When N is not conserved: Hund's case (b) levels in the case (a) basis

A diatomic molecule with unpaired electrons can be described with its spin quantised along the bond, which is Hund's case (a), or with its spin coupled to the rotation, which is case (b). An orthogonal matrix connects the two bases. Treating a case (b) basis state as an energy eigenstate takes a further assumption: that the rotational quantum number N is conserved. We locate that assumption, derive the first correction to it, and evaluate the correction for a model of the NH radical in a ³Σ⁻ state.

Premises and conventions

The molecule is in one electronic and vibrational state, with no external field and no nuclear spin. Angular momenta are in units of ħ. Energies are wavenumbers, so multiplying by the speed of light c gives a frequency.

S is the electron spin, N is the total angular momentum apart from spin, and J = N + S. The projections of N, S and J on the bond axis z are Λ, Σ and Ω = Λ + Σ. The rotation of the nuclei has no component along the bond, so Λ is also the projection of the electronic orbital angular momentum L. M is the projection of J on a laboratory axis. Symbols such as N² denote operators, with eigenvalues such as N(N+1). We abbreviate x = J(J+1) and g = 2J + 1.

The Hamiltonian is taken to be

H = B N² + V,  V = A Lz Sz + (2/3) λ (3Sz² − S²).   (1)

Here B > 0 is the rotational constant, A the spin–orbit constant and λ the spin–spin constant. The model has no centrifugal distortion, no spin–rotation term and no coupling between Λ and −Λ. It conserves J, M, S and the signed value of Λ, so we hold these fixed.

The case (a) states |Λ S Σ J Ω M⟩, written |Σ⟩ for short, make V diagonal, with the values

V(Σ) = AΛΣ + (2/3) λ [3Σ² − S(S+1)].   (2)

The case (b) states |Λ N S J M⟩, written |N, J⟩, make N² diagonal.

The transformation

Start from N² = J² + S² − 2 J·S. The ladder terms of J·S change Σ and Ω together by one unit, leaving Λ fixed. We choose the phases of the case (a) states so that the ladder matrix elements of J and S are real and positive. Then

⟨Σ|N²|Σ⟩ = x + S(S+1) − 2ΩΣ,
⟨Σ+1|N²|Σ⟩ = −√[x − Ω(Ω+1)] √[S(S+1) − Σ(Σ+1)].   (3)

Compare this with the ordinary addition of two angular momenta J and S having projections Ω and −Σ, which add up to Λ. The square of their sum has the same matrix as (3), except that the off-diagonal elements are positive. Its eigenvalues are N(N+1), with N running from |J − S| to J + S and N ≥ |Λ|. Its eigenvectors are the Clebsch–Gordan coefficients.

Reversing the sign of every second basis state turns one matrix into the other. In terms of the Wigner 3j symbol, and with a choice of overall sign for each N, the eigenvectors of (3) are therefore

|N, J⟩ = sum over Σ of C(N, Σ) |Σ⟩,
C(N, Σ) = (−1)^(N−S+Ω) √(2N+1) × 3j(J S N; Ω, −Σ, −Λ).   (4)

The matrix C is real and orthogonal, and it diagonalises B N² with eigenvalues BN(N+1). Neither A nor λ has appeared, so (4) is a valid change of basis whatever their size.

Where the assumption enters

In the new basis V has the elements

V(N′, N) = sum over Σ of C(N′, Σ) V(Σ) C(N, Σ).   (5)

The assumption is that the elements with N′ ≠ N may be dropped. N is then conserved, each state (4) is an eigenstate, and its energy is BN(N+1) + V(N, N). This is first-order perturbation theory in V.

The case (b) spin–orbit energy follows from this step. Write Sz = S·n, where n is the unit vector along the bond, so that N·n = Λ. Within one value of N ≥ 1, the projection theorem lets us replace the vector n by the vector N times Λ/[N(N+1)]. Since 2 N·S = J² − N² − S², the mean of AΛSz is

E(spin–orbit) = AΛ² [J(J+1) − N(N+1) − S(S+1)] / [2N(N+1)].   (6)

The words "within one value of N" are the assumption. The vector n also has elements between different values of N, and (6) leaves them out.

Now restore the off-diagonal elements. At fixed J the rotational energies are all different, so non-degenerate perturbation theory applies. To first order the state N acquires a part of the state N′ with amplitude

a(N′) = V(N′, N) / {B [N(N+1) − N′(N′+1)]},   (7)

and to second order its energy changes by

ΔE = sum over N′ ≠ N of V(N, N′) a(N′).   (8)

A ³Σ⁻ state written in case (a)

A ³Σ⁻ state has Λ = 0 and S = 1, so Ω = Σ. The superscript minus gives the reflection symmetry of the electronic wavefunction and does not enter (1). The term AΛΣ is zero for every Σ, so both (6) and the spin–orbit contribution to (7) vanish. The assumption is tested by the spin–spin term instead.

For J ≥ 1 the case (a) states are |+1⟩, |0⟩ and |−1⟩. Form the combinations

|s⟩ = (|+1⟩ + |−1⟩)/√2,  |u⟩ = (|−1⟩ − |+1⟩)/√2.

Evaluating the 3j symbols in (4) gives

|J−1, J⟩ = √[(J+1)/g] |s⟩ + √(J/g) |0⟩,
|J, J⟩ = |u⟩,
|J+1, J⟩ = √(J/g) |s⟩ − √[(J+1)/g] |0⟩.   (9)

By (2), V equals 2λ/3 for Σ = ±1 and −4λ/3 for Σ = 0. As an operator, V = 2λ/3 − 2λ|0⟩⟨0|. Its elements can thus be read from the coefficients of |0⟩ in (9):

V(J−1, J−1) = −(2λ/3)(J − 1)/g,
V(J, J) = 2λ/3,
V(J+1, J+1) = −(2λ/3)(J + 2)/g,
V(J−1, J+1) = 2λ√x / g.   (10)

The last line is the element that the assumption discards. It couples two levels that have the same J and differ by two in N.

Two kinds of level escape this coupling. The state N = J contains no |0⟩, so it remains an eigenstate, with energy Bx + 2λ/3 for any λ. For J = 0 there is a single state, with Σ = 0 and N = 1, and its energy is 2B − 4λ/3.

The first correction

The rotational gap between the two coupled levels is B[(J+1)(J+2) − J(J−1)] = 2Bg. Define the small parameter ε = λ/B. Dividing the coupling by the gap, as in (7), gives the mixing amplitude

θ(J) = ε √[J(J+1)] / (2J+1)².   (11)

To first order the eigenstates are

lower: |J−1, J⟩ − θ(J) |J+1, J⟩,
upper: |J+1, J⟩ + θ(J) |J−1, J⟩.   (12)

We keep labelling each by the N of its larger part. By (8), the lower level moves down and the upper level moves up by the same amount,

δ(J) = 2λ² J(J+1) / [B (2J+1)³].   (13)

The levels repel for either sign of λ. Since 4x = g² − 1, θ² is proportional to (g² − 1)/g⁴ and δ to (g² − 1)/g³. Both decrease with g for g ≥ 3, because the coupling stays below |λ| in size while the gap keeps growing. The largest correction is therefore at J = 1:

θ(1) = √2 ε/9,  δ(1) = 4λ²/(27B).

The lower level with J = 1 is the N = 0 level. In (9) it has weight 1/3 on each value of Σ, so its spin has no preferred orientation relative to the bond and its first-order spin–spin energy is zero. With (12) the weight on Σ = 0 becomes 1/3 + 4ε/27. The spin shifts towards the projection of lower energy.

Range of the expansion

The coupled pair can also be solved in closed form. From (2) and (3), the matrix of H/B in the basis |s⟩, |0⟩ has diagonal elements x + 2ε/3 and x + 2 − 4ε/3, and off-diagonal element −2√x. Its eigenvalues are

E±/B = x + 1 − ε/3 ± √(g² − 2ε + ε²).   (14)

The square root expands as

g − ε/g + 2xε²/g³ + 2xε³/g⁵ + …   (15)

The first two terms reproduce the rotational energies and the diagonal elements in (10). The third reproduces (13). The fourth is ε/g² times the third, which gives the leading relative error of (13).

The square root has branch points at ε = 1 ± i√(g² − 1), both of modulus g. The series therefore converges for |λ| < (2J+1)B, and the truncation at (13) presumes |λ| much smaller than this bound.

The second-order shift (13) is compared in the figure with the full shift, E₊ in (14) minus its first-order value, as a function of ε for J = 1 and J = 2; the vertical lines mark the limits of convergence for J = 1. The two agree near ε = 0, but (13) is even in ε and the full shift is not. Over the range shown, (13) is too large for negative ε and slightly too small for positive ε, and the discrepancy is greater for J = 1.

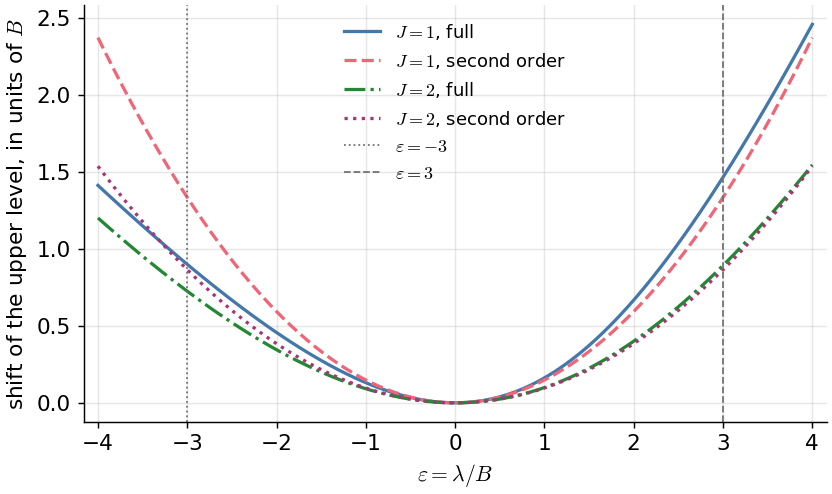

For ε < 1 the lower eigenvector is cos φ |s⟩ + sin φ |0⟩ and the upper one is sin φ |s⟩ − cos φ |0⟩, where

tan 2φ = 2√x / (1 − ε),  0 < φ < π/4.   (16)

At ε = 0 these are the states (9). The slope of φ with ε at that point is √x/g², in agreement with (11).

The effect on line strengths

Give the molecule a constant electric dipole μ along the bond. The strength of a rotational line is the squared dipole matrix element, summed over the M values of both levels and over the three polarisations. In units of μ² we write it as D².

The dipole does not act on the spin, so in case (a) it conserves Σ and Ω. For J → J + 1 its amplitude is the Hönl–London expression

D = √{[(J+1)² − Ω²]/(J+1)}.

For J = 1 → 2 this is √(3/2) between the |s⟩ parts and √2 between the |0⟩ parts. Combining these with (9), and labelling levels by (N, J), gives the case (b) amplitudes:

(0, 1) → (1, 2): D = √(5/3)
(2, 1) → (1, 2): D = −1/√30
(2, 1) → (3, 2): D = 3/√5
(0, 1) → (3, 2): D = 0

The last line has ΔN = 3, and its two case (a) contributions cancel.

Now use the mixed states (12). To first order, the amplitude of the allowed line (0, 1) → (1, 2) becomes √(5/3) + θ(1)/√30. Its strength is

D² = (5/3)(1 + 2ε/45).   (17)

This change is linear in ε, although the admixed weight θ² is quadratic, because the admixed amplitude interferes with the main one.

The line (0, 1) → (3, 2) borrows amplitude through the mixing of both its levels:

D = −(3/√5) θ(1) + √(5/3) θ(2) = −(2√10/75) ε.

The two terms have opposite signs, so the mixing of both levels has to be kept. To leading order the strength of this line relative to the allowed one is

D²(ΔN = 3) / D²(ΔN = 1) = (8/1875) ε².   (18)

Size of the correction in a model of NH

Take a model NH radical in a process plasma, with assumed constants B = 16 cm⁻¹ and λ = 1 cm⁻¹. The numbers that follow belong to this model. Its expansion parameter is ε = 0.0625, inside the range of convergence for every J ≥ 1.

The table lists the mixing amplitude (11) and the shift (13). The last column is the full shift, obtained by subtracting the first-order energy from E₊ in (14).

J | θ(J) | cδ(J), MHz | full shift, MHz
1 | 0.00982 | 277.6 | 279.5
2 | 0.00612 | 179.9 | 180.3
3 | 0.00442 | 131.1 | 131.3
5 | 0.00283 | 84.5 | 84.5
10 | 0.00149 | 44.5 | 44.5

At J = 1, where the mixing is strongest, the admixed weight is θ² = 9.65 × 10⁻⁵. The shift is δ(1) = 0.00926 cm⁻¹, and the next term of (15) adds 0.69 % to it.

Three lines connect N = 0 with N = 1. Their first-order positions follow from (10) and their corrections from (13):

Line | first-order wavenumber | frequency, GHz | correction | correction, MHz
(0, 1) → (1, 0) | 2B − 4λ/3 | 919.4 | δ(1) | 277.6
(0, 1) → (1, 1) | 2B + 2λ/3 | 979.3 | δ(1) | 277.6
(0, 1) → (1, 2) | 2B − 2λ/15 | 955.3 | δ(1) − δ(2) | 97.7

The first two lines share their lower level and end on unmixed levels, so their separation gives 2λ with no correction. A value of B then taken from either line with the first-order formula is too high by δ(1)/2, a relative error of 2.9 × 10⁻⁴.

To set a scale for the shifts, take a Maxwellian gas at T = 400 K and a molecular mass m = 15 amu. A line of frequency ν has the Doppler full width at half maximum ν√[8 ln 2 × kT/(mc²)], where k is Boltzmann's constant. For the line (0, 1) → (1, 1) this width is 3.6 MHz. The correction moves the line by 77 widths, so a narrow probe tuned to the first-order frequency would lie outside the Doppler profile.

By (17), the line (0, 1) → (1, 2) is stronger than its case (b) value by 0.28 %. By (18), the ΔN = 3 line has 1.67 × 10⁻⁵ of the strength of that line, against 1.70 × 10⁻⁵ from the full eigenvectors (16). In this model, assuming that N is conserved gives the strength of this allowed line to better than one per cent, while it misplaces each of the three N = 0 → 1 lines by more than ten Doppler widths.